# The $T^3$ law and the elastic Debye temperature of an anisotropic crystal

## Statement

Let a three-dimensional harmonic crystal contain $n$ atoms per unit volume, and let $C_V$ be the lattice heat capacity at constant volume $V$. For each unit vector $\mathbf e$ let $v_1,v_2,v_3$ be the three phase speeds of long elastic waves travelling along $\mathbf e$. Write

$$\langle g\rangle=\frac1{4\pi}\int g(\mathbf e)\,d\Omega_{\mathbf e},\qquad
\Sigma=\sum_{s=1}^{3}\langle v_s^{-3}\rangle .$$

Under premises 1 to 5 below,

$$\boxed{\;\lim_{T\to0}\frac{C_V}{V\,T^3}=\frac{2\pi^2}{15}\,k_B\left(\frac{k_B}{\hbar}\right)^3\Sigma\;}\tag{1}$$

Define the calorimetric Debye temperature $\theta_0$ by writing the limiting heat capacity of $N=nV$ atoms as

$$C_V\to\frac{12\pi^4}{5}\,N k_B\left(\frac{T}{\theta_0}\right)^3 .\tag{2}$$

Define the elastic Debye temperature as $\theta_{\rm el}=\hbar\omega_D/k_B$. Here $\omega_D$ is the common cutoff frequency at which an elastic continuum with the speeds $v_s(\mathbf e)$ has $3N$ modes. Then

$$\boxed{\;\theta_0=\theta_{\rm el}=\frac{\hbar}{k_B}\left(\frac{18\pi^2 n}{\Sigma}\right)^{1/3}\;}\tag{3}$$

For a hexagonal crystal of mass density $\rho$, with the sixfold axis along $z$ and Voigt stiffnesses $C_{ij}$, put $\kappa_{ij}=C_{ij}/C_{44}$. Then

$$\Sigma=\left(\frac{\rho}{C_{44}}\right)^{3/2}S,\qquad
S=\frac1{\kappa_{66}}+\int_0^1\frac{(t-p)\sqrt{t+2p}}{p^3}\,d\mu ,\tag{4}$$

where $\mu$ is the cosine of the angle between $\mathbf e$ and the axis, $p>0$, and

$$t=(\kappa_{11}+1)(1-\mu^2)+(\kappa_{33}+1)\mu^2,$$

$$p^2=\left[\kappa_{11}(1-\mu^2)+\mu^2\right]\left[1-\mu^2+\kappa_{33}\mu^2\right]-(\kappa_{13}+1)^2\mu^2(1-\mu^2).$$

## Premises and conventions

Waves have the phase $\mathbf q\cdot\mathbf r-\omega t$, so $\omega$ is an angular frequency and $q=|\mathbf q|$ includes the factor $2\pi$. Repeated Cartesian indices are summed. The primitive cell has volume $\Omega_c$ and contains $r$ atoms, hence $n=r/\Omega_c$.

1. **Harmonic lattice.** The crystal is a set of independent oscillators with temperature-independent frequencies. $C_V$ is their heat capacity; electronic contributions are excluded.
2. **Large crystal.** The limit of large volume is taken before $T\to0$. A sum over wavevectors is then $V\int_B d^3q/(2\pi)^3$, where $B$ is the closed first Brillouin zone.
3. **Frequencies.** At each $\mathbf q$ the $3r$ frequencies are put in ascending order, and for $\mathbf q\ne0$ they are continuous. The three lowest, $\omega_1,\omega_2,\omega_3$, are positive in $B$ except at $\mathbf q=0$. The other $3r-3$, if present, have a common lower bound $\omega_0>0$.
4. **Long waves.** As $q\to0$, $\omega_s(q\mathbf e)/q\to v_s(\mathbf e)$ uniformly in $\mathbf e$ for $s=1,2,3$. The $v_s$ are the speeds of linear elasticity in an unstressed crystal, without a macroscopic electric field accompanying the wave.
5. **Elastic stability.** The strain energy density $\tfrac12C_{ijkl}\varepsilon_{ij}\varepsilon_{kl}$ is positive for every nonzero symmetric strain $\varepsilon$.

## Proof of the $T^3$ law

### Step 1: the speeds are positive

The equation of motion of the elastic medium is

$$\rho\,\ddot u_i=C_{ijkl}\,\partial_j\partial_l u_k .$$

Inserting $u_i=w_i\exp[i(\mathbf q\cdot\mathbf r-\omega t)]$ with $\mathbf q=q\mathbf e$ and $\omega=vq$ gives the Christoffel equation

$$\Gamma_{ik}w_k=\rho v^2w_i,\qquad \Gamma_{ik}=C_{ijkl}e_je_l .\tag{5}$$

The matrix $\Gamma$ is real and symmetric, so it has three real eigenvalues $\rho v_s^2$. For a real vector $\mathbf w\neq0$ take the strain $\varepsilon_{ij}=\tfrac12(w_ie_j+w_je_i)$. The symmetries of $C_{ijkl}$ within its index pairs give

$$w_i\Gamma_{ik}w_k=C_{ijkl}\varepsilon_{ij}\varepsilon_{kl}.$$

This strain is nonzero, because $\varepsilon_{ij}\varepsilon_{ij}=\tfrac12[|\mathbf w|^2+(\mathbf w\cdot\mathbf e)^2]>0$. Premise 5 therefore makes every eigenvalue positive. The eigenvalues depend continuously on $\mathbf e$, and the unit sphere is closed and bounded. Hence the speeds have a positive minimum $v_{\min}$.

### Step 2: heat capacity as an integral over the zone

An oscillator has mean energy $\hbar\omega\,[\tfrac12+1/(e^x-1)]$ with $x=\hbar\omega/(k_BT)$. Since $dx/dT=-x/T$, its heat capacity is $k_BF(x)$ with

$$F(x)=\frac{x^2e^x}{(e^x-1)^2}=\left(\frac{x/2}{\sinh(x/2)}\right)^2 .\tag{6}$$

The power series of $\sinh(y)/y$ has positive coefficients and even powers. It increases with $y>0$, so $F$ decreases with $x>0$. Also $F(x)\to1$ as $x\to0$. By premise 2,

$$\frac{C_V}{V}=k_B\sum_{j=1}^{3r}\int_B\frac{d^3q}{(2\pi)^3}\,F\!\left(\frac{\hbar\omega_j(\mathbf q)}{k_BT}\right).\tag{7}$$

### Step 3: the upper branches drop out

The zone has volume $(2\pi)^3/\Omega_c$. Since $F$ decreases, the branches $j>3$ contribute at most

$$k_B\,\frac{3r-3}{\Omega_c}\,F\!\left(\frac{\hbar\omega_0}{k_BT}\right).$$

As $x^3F(x)\to0$ for $x\to\infty$, this bound divided by $T^3$ tends to zero.

### Step 4: a linear lower bound for the acoustic frequencies

By premise 4 there is a radius $q_0>0$ such that $\omega_s(\mathbf q)\ge\tfrac12v_{\min}q$ for $q\le q_0$. We choose $q_0$ small enough for this ball to lie inside $B$. On the rest of $B$, including the surface of the ball, the three frequencies are continuous and positive, so they have a minimum $\omega_*>0$. If $q_{\max}$ is the largest wavevector length in $B$, then $\omega_s\ge(\omega_*/q_{\max})q$ there. With $b$ the smaller of $v_{\min}/2$ and $\omega_*/q_{\max}$,

$$\omega_s(\mathbf q)\ge b\,q\qquad\text{for all }\mathbf q\in B,\ s=1,2,3.\tag{8}$$

### Step 5: scaling and the limit

Put $\tau=k_BT/\hbar$ and $\mathbf q=\tau\mathbf p$. The acoustic part of (7) becomes

$$\frac{C_{\rm ac}}{V}=k_B\tau^3\sum_{s=1}^3\int_{B/\tau}\frac{d^3p}{(2\pi)^3}\,F\!\left(\frac{\omega_s(\tau\mathbf p)}{\tau}\right).\tag{9}$$

Fix $\mathbf p=|\mathbf p|\,\mathbf e\ne0$ and let $\tau\to0$. The domain $B/\tau$ eventually contains $\mathbf p$, and the argument of $F$ tends to $v_s(\mathbf e)|\mathbf p|$. By (8) the integrand is bounded, for every $\tau$, by $F(b|\mathbf p|)$. This bound has a finite integral over all $\mathbf p$, because $F$ is bounded near zero and decays exponentially apart from a power. The dominated convergence theorem permits the limit under the integral:

$$\lim_{\tau\to0}\frac{C_{\rm ac}}{Vk_B\tau^3}=\sum_{s=1}^3\int\frac{d^3p}{(2\pi)^3}\,F\big(v_s(\mathbf e)|\mathbf p|\big).\tag{10}$$

### Step 6: the radial integral

In spherical coordinates substitute $x=v_s(\mathbf e)|\mathbf p|$ at fixed direction:

$$\int_0^\infty |\mathbf p|^2F(v_s|\mathbf p|)\,d|\mathbf p|=\frac{I}{v_s^3},\qquad I=\int_0^\infty\frac{x^4e^x}{(e^x-1)^2}\,dx .$$

Differentiating the geometric series for $1/(e^x-1)$ gives $e^x/(e^x-1)^2=\sum_{m\ge1}m\,e^{-mx}$. All terms are positive, so the sum and the integral may be interchanged:

$$I=\sum_{m=1}^\infty m\,\frac{24}{m^5}=24\,\zeta(4)=24\cdot\frac{\pi^4}{90}=\frac{4\pi^4}{15}.\tag{11}$$

The angular integral of $v_s^{-3}$ is $4\pi\langle v_s^{-3}\rangle$. The right side of (10) is therefore

$$\frac{4\pi}{8\pi^3}\cdot\frac{4\pi^4}{15}\,\Sigma=\frac{2\pi^2}{15}\,\Sigma .$$

Together with Step 3 and $\tau=k_BT/\hbar$, this proves (1). ∎

## Proof that the two Debye temperatures agree

**Calorimetric side.** Equating (2), divided by $V$, with the limiting form (1) gives

$$\frac{12\pi^4}{5}\,\frac{n}{\theta_0^3}=\frac{2\pi^2}{15}\left(\frac{k_B}{\hbar}\right)^3\Sigma
\quad\Longrightarrow\quad
\theta_0^3=18\pi^2n\left(\frac{\hbar}{k_B}\right)^3\frac1\Sigma .\tag{12}$$

**Elastic side.** In the continuum, branch $s$ has $\omega=v_s(\mathbf e)q$. Its modes below $\omega$ fill the region $q<\omega/v_s(\mathbf e)$ of wavevector space. Their number per unit volume is

$$\frac1{(2\pi)^3}\int d\Omega_{\mathbf e}\,\frac{\omega^3}{3v_s^3}=\frac{\omega^3}{6\pi^2}\langle v_s^{-3}\rangle .$$

Summing over the branches and requiring $3n$ modes per volume below $\omega_D$,

$$\frac{\omega_D^3}{6\pi^2}\,\Sigma=3n\quad\Longrightarrow\quad\omega_D^3=\frac{18\pi^2n}{\Sigma}.\tag{13}$$

Multiplication by $(\hbar/k_B)^3$ reproduces (12), which proves (3). ∎

The mean speed $v_D$ defined by $3/v_D^3=\Sigma$ turns (3) into

$$\theta_0=\frac{\hbar}{k_B}(6\pi^2n)^{1/3}v_D .\tag{14}$$

The count $N$ refers to atoms. If (2) is written with the number of primitive cells $N/r$ in place of $N$, the same heat capacity gives the temperature $r^{-1/3}\theta_0$.

### An upper bound from the stiffness trace

The number $v_D^{-3}$ is the mean of $(v^2)^{-3/2}$ over directions and the three branches. The function $y^{-3/2}$ is convex for $y>0$, so Jensen's inequality gives $v_D^{-3}\ge(\overline{v^2})^{-3/2}$, where the bar is the same mean. The trace of (5) and $\langle e_je_l\rangle=\delta_{jl}/3$ yield

$$v_D^2\le\overline{v^2}=\frac{\langle\Gamma_{ii}\rangle}{3\rho}=\frac{C_{ijij}}{9\rho}.\tag{15}$$

For a hexagonal crystal $C_{ijij}=2C_{11}+C_{33}+4C_{44}+2C_{66}$.

## Proof of the hexagonal formula

### The Christoffel matrix

The stiffness of a hexagonal crystal is invariant under every rotation about the sixfold axis. Its independent constants are $C_{11},C_{12},C_{13},C_{33},C_{44}$, with $C_{66}=(C_{11}-C_{12})/2$. The speeds therefore depend on $\mu$ alone, and we may take $\mathbf e=(\sqrt{1-\mu^2},0,\mu)$. The contraction in (5) gives

$$\frac{\Gamma_{11}}{C_{44}}=\kappa_{11}(1-\mu^2)+\mu^2,\qquad
\frac{\Gamma_{33}}{C_{44}}=1-\mu^2+\kappa_{33}\mu^2,$$

$$\frac{\Gamma_{22}}{C_{44}}=\kappa_{66}(1-\mu^2)+\mu^2,\qquad
\frac{\Gamma_{13}}{C_{44}}=(\kappa_{13}+1)\mu\sqrt{1-\mu^2},$$

and $\Gamma_{12}=\Gamma_{23}=0$. The wave polarized along $y$ thus separates from the two waves polarized in the $xz$ plane. The speeds are unchanged by $\mathbf e\to-\mathbf e$, so the directional average is $\int_0^1d\mu$.

### The separated shear wave

Its eigenvalue is $\rho v^2=\Gamma_{22}$. Direct differentiation verifies

$$\frac{d}{d\mu}\,\frac{\mu}{\kappa_{66}\sqrt{\kappa_{66}+(1-\kappa_{66})\mu^2}}=\left[\kappa_{66}+(1-\kappa_{66})\mu^2\right]^{-3/2}.$$

The contribution to $S$ is the difference of the antiderivative between $\mu=0$ and $\mu=1$, namely $1/\kappa_{66}$.

### The two coupled waves

Let $\lambda_\pm$ be the eigenvalues of the $xz$ block divided by $C_{44}$. Their sum is $t$ and their product is $p^2$, with $t$ and $p$ as given below (4). Put $\alpha_\pm=\sqrt{\lambda_\pm}$. Then $\alpha_+\alpha_-=p$ and $(\alpha_++\alpha_-)^2=t+2p$, so

$$\lambda_+^{-3/2}+\lambda_-^{-3/2}
=\frac{\alpha_+^3+\alpha_-^3}{p^3}
=\frac{(\alpha_++\alpha_-)(\alpha_+^2-\alpha_+\alpha_-+\alpha_-^2)}{p^3}
=\frac{\sqrt{t+2p}\,(t-p)}{p^3}.$$

Because $v^{-3}=(\rho/C_{44})^{3/2}\lambda^{-3/2}$, integration over $\mu$ and addition of the separated wave give (4). ∎

**Isotropic limit.** Set $\kappa_{11}=\kappa_{33}=\kappa$, $\kappa_{13}=\kappa-2$ and $\kappa_{66}=1$. Then $t=\kappa+1$ and $p=\sqrt\kappa$ for every $\mu$. The integrand reduces to $1+\kappa^{-3/2}$, and $S=2+\kappa^{-3/2}$: two transverse waves and one longitudinal wave.

## Numerical illustration: a model hexagonal wiring metal

Consider a model hexagonal close-packed metal of the kind used for a chip's wiring. All its material parameters are assumed:

| assumed parameter | value |
|---|---|
| $C_{11}$ | 300 GPa |
| $C_{12}$ | 160 GPa |
| $C_{13}$ | 110 GPa |
| $C_{33}$ | 350 GPa |
| $C_{44}$ | 75 GPa |
| atomic mass $M$ | 60 amu |
| atomic density $n$ | 9 × 10²⁸ m⁻³ |

**Stability.** The strain energy is positive if $C_{44}>0$, $C_{11}>|C_{12}|$, $C_{33}>0$ and $C_{33}(C_{11}+C_{12})>2C_{13}^2$. The assumed constants satisfy these conditions. They also give $C_{66}=$ 70.0 GPa and $\rho=Mn=$ 8970 kg m⁻³.

**Directional average.** The stiffness ratios are $\kappa_{11}=$ 4.00, $\kappa_{33}=$ 4.67, $\kappa_{13}=$ 1.47 and $\kappa_{66}=$ 0.933. In (4) the separated shear wave contributes 1.07 and the integral contributes 0.887, so

$S=$ 1.959.

The faster coupled wave, with eigenvalue $\lambda_+$, supplies 6.4 percent of $S$, and by (1) the same share of the limiting heat capacity.

**Debye temperature.** The reference shear speed $\sqrt{C_{44}/\rho}$ is 2890 m/s. From $v_D=\sqrt{C_{44}/\rho}\,(3/S)^{1/3}$ follows $v_D=$ 3330 m/s. Equation (14) then gives

$\theta_0=\theta_{\rm el}=$ 444.8 K.

The bound (15) gives 554 K, which lies above this value as required.

**Why the average over directions is needed.** Suppose the three speeds along one direction were used for all directions. Along the sixfold axis this replaces $S$ by $2+\kappa_{33}^{-3/2}$ and gives 434.6 K. In the basal plane it replaces $S$ by $1+\kappa_{11}^{-3/2}+\kappa_{66}^{-3/2}$ and gives 425.7 K. Both values lie below $\theta_0$ for this model, so the correct result does not lie between the two axial estimates.

The plot below shows this one-direction estimate for every $\mu$, from the basal plane ($\mu=0$) to the sixfold axis ($\mu=1$), with the assumed stiffnesses, atomic mass and density held fixed. The estimate lies below $\theta_0=$ 444.8 K at both ends but rises above it at oblique directions, which the two axial estimates miss.

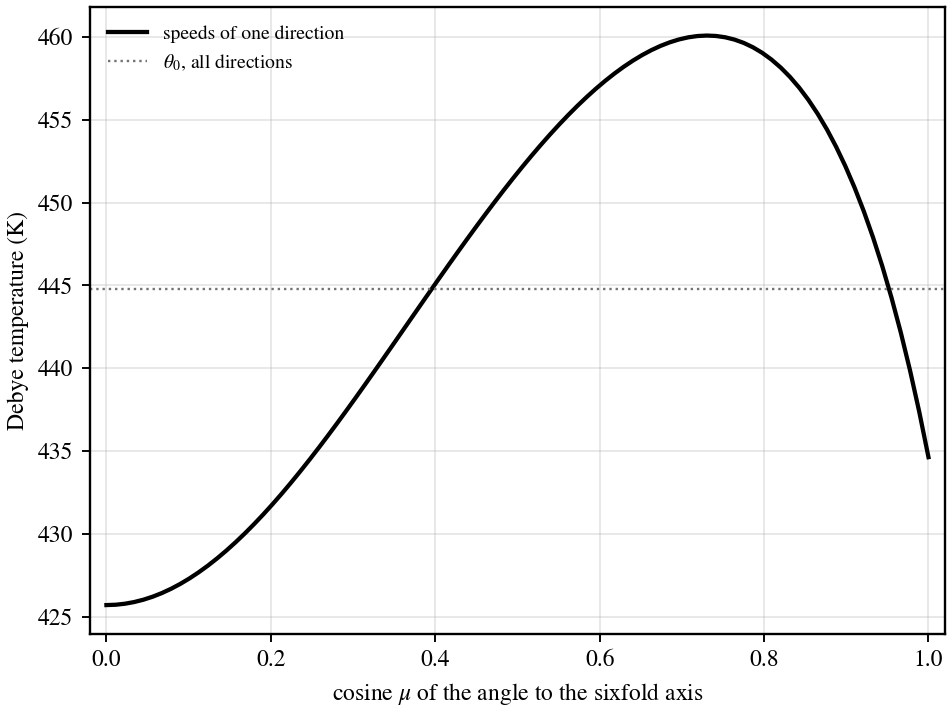

**Heat capacity.** At $T=$ 5 K the limiting law (1) gives a lattice heat capacity of 413 J m⁻³ K⁻¹. Division by $n$ and multiplication by the Avogadro constant give 0.00276 J mol⁻¹ K⁻¹, the value that (2) yields with the $\theta_0$ found from the elastic constants.